# Maximum current in a probe limited by spherical aberration

A wider aperture passes more current into an electron probe, and spherical aberration then takes up more of the allowed probe diameter. If the diameter of the source image and the aberration diameter $C_s a^3/2$ add in quadrature, the largest current in a probe of diameter $d$, and the convergence half-angle $a$ at which it is reached, are

$$
I_{\max}=\frac{3\pi^2}{16}\,B\,C_s^{-2/3}\,d^{8/3},\qquad a_{\mathrm{opt}}=\left(\frac{d}{C_s}\right)^{1/3}. \tag{1}
$$

Here $B$ is the brightness at the target and $C_s$ is the spherical-aberration coefficient referred to the target. Route 1 obtains (1) from the edges of the ray bundle and a derivative. Route 2 obtains it from averages over the rays and two inequalities, and proves the quadrature rule on the way.

## Conventions and ray model

The column is rotationally symmetric. The electrons follow classical rays, share one energy and do not interact with each other. The space in front of the target is free of fields.

The direction of a ray at the target is its two-component slope vector $\boldsymbol\theta$, of magnitude $\theta$. Angles are taken small, so that slope and angle are identified and $d^2\theta$ is an element of solid angle. A round aperture admits the directions with $\theta\le a$, and the source fills it uniformly. The angle $a$ is a half-angle in radians, every $d$ with or without a subscript is a diameter, and currents are magnitudes.

The Gaussian image plane is the plane in which paraxial optics images the source. Let $\mathbf u$ be the point at which a ray would meet this plane without aberration. The brightness $b$ is the current per unit area and per unit solid angle:

$$
dI=b\;d^2u\;d^2\theta . \tag{2}
$$

Third-order spherical aberration moves the focus of the rays of slope $\theta$ upstream by $C_s\theta^2$, with $C_s>0$. The target lies a distance $z$ upstream of the Gaussian plane. A ray therefore travels the signed distance $C_s\theta^2-z$ from its own focus to the target, and it lands at

$$
\mathbf r=\mathbf u+\boldsymbol\rho,\qquad \boldsymbol\rho=\left(C_s\theta^2-z\right)\boldsymbol\theta . \tag{3}
$$

For each direction, (3) is a translation of the source image, which leaves areas unchanged. The brightness along a ray is thus the same at the target as in the aberration-free image.

Three settings are free: the size of the source image, set by the magnification; the aperture angle $a$; and the defocus $z$. We take $B$ and $C_s$ to be the same for all values of these settings.

## Route 1: ray envelope and differentiation

### Step 1. Current in the source image

Take the source image to be a disc of diameter $d_g$ and uniform brightness $B$. Its area is $\pi d_g^2/4$, and the aperture subtends the solid angle $\pi a^2$. Integration of (2) gives

$$
I=\frac{\pi^2}{4}\,B\,a^2d_g^2 . \tag{4}
$$

The aberration moves rays across the target without removing any, so (4) is also the current in the aberrated probe.

### Step 2. The disc of least confusion

Consider the rays that belong to one point of the source. Introduce the scaled slope $t=\theta/a$ and the scaled defocus $\zeta=z/(C_sa^2)$. By (3), the signed displacement along the direction of $\boldsymbol\theta$ is

$$
\rho=C_sa^3\left(t^3-\zeta t\right),\qquad 0\le t\le 1 .
$$

We seek the defocus that makes the largest value of $|\rho|$ as small as possible. Try $\zeta=3/4$ and write $t=\cos\varphi$. The triple-angle formula gives

$$
t^3-\tfrac34t=\tfrac14\cos3\varphi .
$$

No ray then lands farther than $C_sa^3/4$ from the centre. Two groups of rays reach this distance: the marginal rays with $t=1$, and the rays with $t=1/2$, whose displacement has the opposite sign.

Any other defocus gives a larger figure. For $\zeta<3/4$ the marginal rays have $t^3-\zeta t=1-\zeta>1/4$. For $\zeta>3/4$ the rays with $t=1/2$ have $|t^3-\zeta t|=\zeta/2-1/8>1/4$. The narrowest cross-section of the bundle, called the disc of least confusion, therefore lies at $z=\tfrac34C_sa^2$ and has the diameter

$$
d_s=\tfrac12\,C_sa^3 . \tag{5}
$$

Route 1 places the target in this plane.

### Step 3. The diameter budget

As a premise, Route 1 defines the probe diameter by the quadrature rule

$$
d^2=d_g^2+d_s^2=d_g^2+\tfrac14C_s^2a^6 . \tag{6}
$$

With $d$ prescribed, each aperture angle leaves a definite allowance for the source image, and the magnification is set to use it. Solving (6) for $d_g^2$ and inserting the result in (4) gives the current as a function of one variable:

$$
I(a)=\frac{\pi^2}{4}\,B\left(d^2a^2-\tfrac14C_s^2a^8\right). \tag{7}
$$

The admissible angles run from $a=0$ to $a=(2d/C_s)^{1/3}$. The current vanishes at the lower end because the solid angle is zero. It vanishes at the upper end because the aberration disc takes the whole diameter and the source image has shrunk to a point.

### Step 4. The maximum

The derivative of (7) is

$$
\frac{dI}{da}=\frac{\pi^2}{2}\,B\,a\left(d^2-C_s^2a^6\right).
$$

It is positive for $C_sa^3<d$ and negative for $C_sa^3>d$. The maximum over the whole admissible interval therefore lies at $a_{\mathrm{opt}}=(d/C_s)^{1/3}$. At this angle (5) and (6) divide the diameter as

$$
d_s=\tfrac12\,d,\qquad d_g=\tfrac{\sqrt3}{2}\,d . \tag{8}
$$

The source image takes three quarters of $d^2$ and the aberration takes one quarter. Inserting $a_{\mathrm{opt}}$ and $d_g$ in (4) gives

$$
I_{\max}=\frac{\pi^2}{4}\,B\left(\frac{d}{C_s}\right)^{2/3}\frac34\,d^2=\frac{3\pi^2}{16}\,B\,C_s^{-2/3}\,d^{8/3},
$$

which is (1). The exponent $8/3$ is the sum of $2$ from the area of the source image and $2/3$ from the solid angle.

With $x=a/a_{\mathrm{opt}}$, equation (7) takes a form that contains no parameter of the column:

$$
\frac{I}{I_{\max}}=\frac{4x^2-x^8}{3}. \tag{9}
$$

This is the current available with a mis-sized aperture when the magnification and focus are readjusted to hold $d$.

## Route 2: second moments and inequalities

This route starts again from (2) and (3). It fixes the current and asks how small the probe can be, for a source image of any profile.

### Step 1. The ensemble of rays and its width

Let the source image have a brightness profile $b(\mathbf u)$ with $0\le b\le B$ and a finite second moment. The profile is the same for every admitted direction. The current is then

$$
I=\pi a^2\int b(\mathbf u)\,d^2u .
$$

Angle brackets denote averages over the rays, weighted by current. Since the weight is a function of $\mathbf u$ multiplied by a function of $\boldsymbol\theta$, position and direction are statistically independent. Put the origin at the centroid of the source image, so that $\langle\mathbf u\rangle=0$. The round aperture admits $-\boldsymbol\theta$ together with $\boldsymbol\theta$, and $\boldsymbol\rho$ is odd in $\boldsymbol\theta$, so $\langle\boldsymbol\rho\rangle=0$ as well.

A uniform disc of radius $R$ has the mean square radius

$$
\frac{1}{\pi R^2}\int_0^R r^2\,2\pi r\,dr=\frac{R^2}{2},
$$

which is one eighth of its squared diameter. We accordingly define the diameter of any probe as that of the uniform disc with the same second moment:

$$
d^2=8\,\langle r^2\rangle . \tag{10}
$$

### Step 2. Quadrature follows from independence

Square (3) and average:

$$
\langle r^2\rangle=\langle u^2\rangle+2\,\langle\mathbf u\cdot\boldsymbol\rho\rangle+\langle\rho^2\rangle .
$$

Independence turns the mixed average into $\langle\mathbf u\rangle\cdot\langle\boldsymbol\rho\rangle$, which is zero. Hence

$$
d^2=8\,\langle u^2\rangle+8\,\langle\rho^2\rangle . \tag{11}
$$

The two contributions add in quadrature whatever the profile of the source image and whatever the defocus.

### Step 3. The second moment of the aberration

For a uniformly filled aperture,

$$
\langle\theta^{2n}\rangle=\frac{2}{a^2}\int_0^a\theta^{2n+1}\,d\theta=\frac{a^{2n}}{n+1}.
$$

Equation (3) gives $\rho^2=C_s^2\theta^6-2C_sz\,\theta^4+z^2\theta^2$, and so

$$
\langle\rho^2\rangle=\tfrac14C_s^2a^6-\tfrac23C_sz\,a^4+\tfrac12z^2a^2 .
$$

Write the defocus as $z=\zeta C_sa^2$ and complete the square in $\zeta$:

$$
8\,\langle\rho^2\rangle=k\,C_s^2a^6,\qquad k=2-\tfrac{16}{3}\zeta+4\zeta^2=\tfrac29+4\left(\zeta-\tfrac23\right)^2 . \tag{12}
$$

The number $k$ is positive and is fixed by the focus setting. We carry it through the remaining steps as a parameter.

### Step 4. The smallest source image that carries the current

Compare the profile $b$ with a profile $b_0$ that equals $B$ inside a circle of radius $R$ about the origin and vanishes outside. Choose $R$ so that both carry the same current:

$$
I=\pi a^2\cdot\pi R^2B .
$$

Inside the circle, neither $b-b_0$ nor $u^2-R^2$ is positive. Outside it, neither is negative. Their product is therefore nowhere negative, and

$$
\int(b-b_0)\left(u^2-R^2\right)d^2u\ \ge\ 0 .
$$

The term in $R^2$ drops out because the two profiles have the same integral. What remains says that the second moment of $b$ is at least that of $b_0$, that is, $\langle u^2\rangle\ge R^2/2$. In terms of the current,

$$
8\,\langle u^2\rangle\ \ge\ \frac{4I}{\pi^2Ba^2}. \tag{13}
$$

Equality holds for the uniform disc of brightness $B$.

### Step 5. A bound that is free of the aperture

Combine (11), (12) and (13) in the form

$$
d^2\ \ge\ 3X+Y,\qquad X=\frac{4I}{3\pi^2Ba^2},\qquad Y=k\,C_s^2a^6 . \tag{14}
$$

The source term has been split into three equal parts because $X$ varies as $a^{-2}$ and $Y$ as $a^6$. The aperture angle then cancels from the product

$$
X^3Y=k\,C_s^2\left(\frac{4I}{3\pi^2B}\right)^3 .
$$

The sum and the product are linked by an identity, which is verified by multiplying out both sides:

$$
(3X+Y)^4-256\,X^3Y=(X-Y)^2\left(81X^2+14XY+Y^2\right).
$$

For positive $X$ and $Y$ the right side is zero at $X=Y$ and positive otherwise. This is the inequality of the arithmetic and geometric means for the four numbers $X,X,X,Y$. Applied to (14), it gives

$$
d^8\ \ge\ 256\,k\,C_s^2\left(\frac{4I}{3\pi^2B}\right)^3 .
$$

Take the cube root, use $(256k)^{1/3}=4\,(4k)^{1/3}$, and solve for the current:

$$
I\ \le\ (4k)^{-1/3}\,\frac{3\pi^2}{16}\,B\,C_s^{-2/3}\,d^{8/3}. \tag{15}
$$

### Step 6. Reaching the bound

Equality in (15) requires equality in both inequalities. The source image must be the uniform disc, and $X$ must equal $Y$. Then $d^2=4Y=4kC_s^2a^6$, so that

$$
a=(4k)^{-1/6}\left(\frac{d}{C_s}\right)^{1/3}. \tag{16}
$$

Both conditions can be met together, since the aperture and the magnification are separate settings.

Now choose the focus $\zeta=3/4$. Equation (12) gives

$$
k=\tfrac29+\tfrac1{36}=\tfrac14 .
$$

The aberration term in (11) becomes $(C_sa^3/2)^2$, and the factors containing $4k$ become one. Equations (15) and (16) reduce to (1). The condition $X=Y$ also reproduces the division (8), with three parts of $d^2$ for the source and one for the aberration.

Read in the other direction, the same bound gives the smallest probe that can carry a prescribed current at this focus:

$$
d_{\min}=\left(\frac{16\,I}{3\pi^2B}\right)^{3/8}C_s^{1/4}. \tag{17}
$$

## What each route assumes

Both routes use the ray model of (2) and (3): small angles, one electron energy, no diffraction, no interaction between electrons, and no aberration other than third-order spherical aberration and defocus. Both take a uniformly filled round aperture. Both hold $B$ and $C_s$ fixed while the aperture and magnification vary. The other ingredients differ.

| Ingredient | Route 1 | Route 2 |
|---|---|---|
| Source image | Uniform disc of brightness $B$ | Any profile with $b\le B$ and a finite second moment, the same for all directions |
| Meaning of $d$ | Defined by the rule (6) | Defined by the second moment (10) |
| Quadrature | Premise | Derived from independence |
| Aberration diameter | Circle enclosing all rays from one source point | Average over those rays |
| Focus | Derived by making that circle smallest | Free, and set to $\zeta=3/4$ to obtain (1) |
| Optimisation | Sign of a derivative | Two inequalities and their cases of equality |

The routes give the same prefactor because edge diameter and second-moment diameter coincide for each of the two contributions. For the uniform source image this follows from the factor 8 in (10). For the aberration figure it follows from $k=1/4$ at $\zeta=3/4$, and it does not carry over to an arbitrary focus. In the Gaussian plane, where $\zeta=0$, the edge diameter is $2C_sa^3$ and the second-moment diameter is $\sqrt2\,C_sa^3$.

Three changes of premise show what the prefactor depends on.

**The focus.** By (12), the second moment is smallest at $\zeta=2/3$, where $k=2/9$. If $d$ is defined by (10) and the focus is optimised too, (15) raises the current by the factor $(9/8)^{1/3}$, or 1.040. By (16), the aperture angle rises by the factor $(9/8)^{1/6}$, or 1.020. Equation (1) is thus the maximum for a target in the plane of least confusion.

**The source profile.** Take a Gaussian image with peak brightness $B$, so that $b=B\exp(-\tfrac12u^2/u_0^2)$. It carries the current $I=2\pi^2a^2u_0^2B$ and has $\langle u^2\rangle=2u_0^2$. Therefore $8\langle u^2\rangle=8I/(\pi^2Ba^2)$, which is twice the lower bound (13). Steps 5 and 6 go through with $B/2$ in place of $B$. The best aperture angle is unchanged and the largest current is half of (1).

**The meaning of the diameter.** The circle that encloses every ray has the diameter $d_g+d_s$, since each point of the source image is spread into a disc of diameter $d_s$. At the optimum (8), this enclosing diameter is 1.37 times $d$. If the specification instead requires all rays to lie within $d$, then $d_g=d-C_sa^3/2$, and (4) becomes

$$
I=\frac{\pi^2}{4}\,B\left(ad-\tfrac12C_sa^4\right)^2 .
$$

The derivative of the bracket is $d-2C_sa^3$, so the maximum lies at $a=(d/2C_s)^{1/3}$, with $d_s=d/4$ and $d_g=3d/4$. The current is then (1) multiplied by $\tfrac34\,2^{-2/3}$, or 0.472.

All three changes alter the prefactor and leave the dependence $B\,C_s^{-2/3}d^{8/3}$ intact. Halving the probe diameter divides the current by 6.35, and so multiplies the beam-on time for a fixed dose over a fixed area by the same factor. Halving $C_s$ multiplies the current by 1.59.

## A model cold field emission column

The column is to form a probe of diameter 10 nm at an accelerating voltage $V$ of 30 kV. Its other parameters are assumed, and the results below belong to this model.

### Brightness at the target

An electron of charge magnitude $e$ and mass $m$, accelerated from rest through $V$, has a momentum $p$ given by

$$
\frac12\,\frac{p^2}{m}=eV^*,\qquad V^*=V\left(1+\frac12\,\frac{eV}{mc^2}\right).
$$

For non-interacting electrons in static fields, Liouville's theorem conserves the current per unit area and per unit area of transverse momentum. The transverse momentum is $p\boldsymbol\theta$, so $B/p^2$ is constant along the beam. The reduced brightness $B_r=B/V^*$ is therefore the same at the source and at the target, and

$$
B=B_rV^* . \tag{18}
$$

Here $V^*$ is 30.88 kV. An assumed reduced brightness of 10⁸ A/(m² sr V), uniform over the source, gives a brightness at the target of 3.09 × 10¹² A/(m² sr).

### The optimum

Assume that the objective lens has a spherical-aberration coefficient of 20 mm and that the other lenses are free of aberration. Equation (1) gives a half-angle of 7.94 mrad and a maximum current of **36.0 nA**. The target lies 945 nm upstream of the Gaussian plane.

The table follows from (5), (6) and (9), with the same probe diameter in every row.

| $a/a_{\mathrm{opt}}$ | $a$ (mrad) | $d_s$ (nm) | $d_g$ (nm) | $I$ (nA) |
|---|---|---|---|---|
| 0.8 | 6.35 | 2.56 | 9.67 | 28.7 |
| 0.9 | 7.14 | 3.65 | 9.31 | 33.7 |
| 1 | 7.94 | 5 | 8.66 | 36.0 |
| 1.1 | 8.73 | 6.66 | 7.46 | 32.4 |
| 1.2 | 9.52 | 8.64 | 5.03 | 17.5 |

An aperture too large by a fifth loses more current than one too small by a fifth.

### Relaxing the premise of one energy

Let an electron's kinetic energy differ from $eV$ by the fraction $\delta$, which has zero mean and root-mean-square value $\sigma$ and is independent of $\mathbf u$ and $\boldsymbol\theta$. Define the chromatic coefficient $C_c$ so that the focus moves downstream by $C_c\delta$. The landing point (3) then gains the term $-C_c\delta\,\boldsymbol\theta$.

The mixed averages with this term vanish because $\langle\delta\rangle=0$. Equation (11) gains $8C_c^2\sigma^2\langle\theta^2\rangle$, which is the square of

$$
d_c=2\,C_c\,\sigma a .
$$

With an assumed $C_c$ of 15 mm and an assumed root-mean-square energy spread of 0.2 eV, $d_c$ is 1.59 nm at $a_{\mathrm{opt}}$. At unchanged settings and current, the probe diameter grows to 10.13 nm.

### Relaxing the premise of a fixed coefficient

Now give the gun lens a spherical aberration of its own. Model the emitter as a virtual source disc of diameter $d_v$ at the extraction voltage $V_0$, with corrected value $V_0^*$. An aberration-free intermediate lens sets the magnification, of magnitude $M=d_g/d_v$.

Conservation of the product of diameter, momentum and slope relates the slope $\theta_0$ at the source to the slope at the target:

$$
\theta_0=M\left(V^*/V_0^*\right)^{1/2}\theta .
$$

Let the gun lens displace a ray by $C_g\theta_0^3$, referred to the source, in the same sense as the objective does. At the target this displacement is $MC_g\theta_0^3$. To third order it adds to the displacement $C_o\theta^3$ of the objective, so the column has the coefficient

$$
C_s=C_o+M^4\left(V^*/V_0^*\right)^{3/2}C_g . \tag{19}
$$

This coefficient depends on the size of the source image, and the optimisation has to be repeated. Put $w=d_g^2/d^2$, so that

$$
C_s=C_o\left(1+gw^2\right),\qquad g=\frac{C_g}{C_o}\left(\frac{V^*}{V_0^*}\right)^{3/2}\left(\frac{d}{d_v}\right)^4 .
$$

Equation (6) gives $a^3=2d\sqrt{1-w}/C_s$. Insert this in (4), and divide by the value $I_o$ that (1) gives for $C_s=C_o$:

$$
\frac{I}{I_o}=\frac43\,w\left[\frac{4(1-w)}{(1+gw^2)^2}\right]^{1/3}. \tag{20}
$$

The logarithmic derivative is

$$
\frac{d\ln I}{dw}=\frac{3-4w-gw^2}{3w(1-w)(1+gw^2)} .
$$

Between $w=0$ and $w=1$ the denominator is positive, and the numerator falls steadily from a positive to a negative value. The maximum lies at its zero:

$$
w=\frac{3}{2+\sqrt{4+3g}} . \tag{21}
$$

For $g=0$ this returns $w=3/4$ and $I=I_o$. For $g>0$ the right side of (20) is smaller at every $w$ in that interval, so (1) evaluated with the objective's coefficient is an upper bound on the current.

Assume a virtual source diameter of 5 nm, an extraction voltage of 4 kV and a gun coefficient $C_g$ of 10 mm, and keep $C_o$ at 20 mm. Then $g$ is 171, and (21) gives a $w$ of 0.121. The best source image has a diameter of 3.48 nm and the best half-angle is 6.44 mrad. By (20), this column delivers 3.83 nA into the 10 nm probe, a fraction 0.106 of the 36.0 nA that (1) gives with an aberration-free gun.

The current with an aberration-free gun climbs to $I_{\max}$ at $a_{\mathrm{opt}}$ and falls steeply beyond it, whereas the gun's aberration leaves a much lower, flatter maximum at 6.44 mrad. Both curves show (4) against the half-angle for $C_o$ of 20 mm and the same brightness, with the magnification readjusted at each angle so that (6) holds the probe diameter at 10 nm. They reach zero together at 10 mrad, where the aberration disc of the objective alone takes the whole diameter.

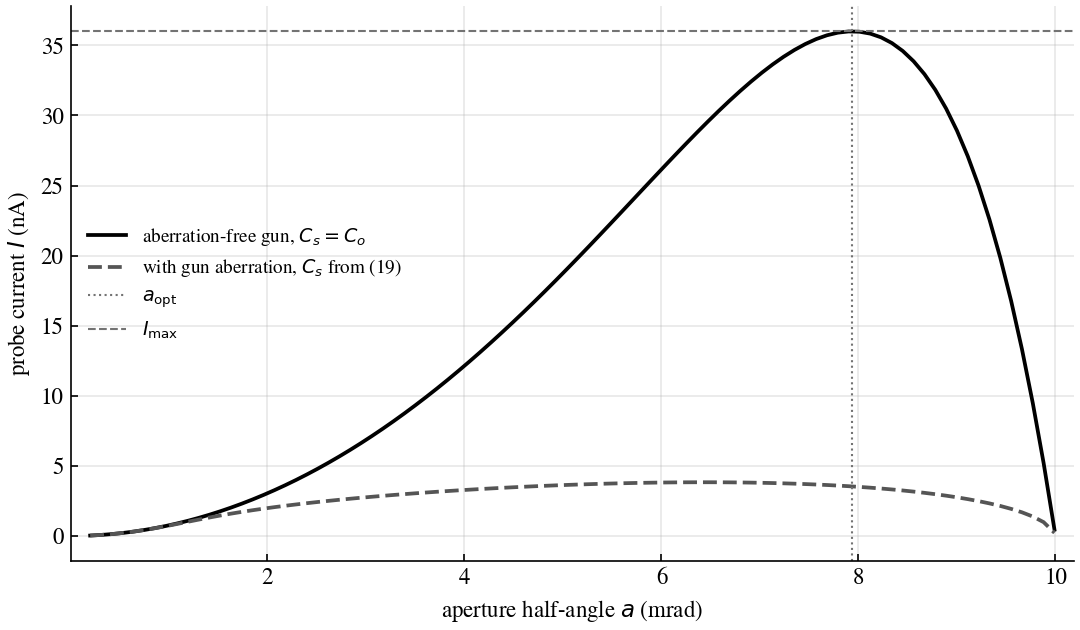

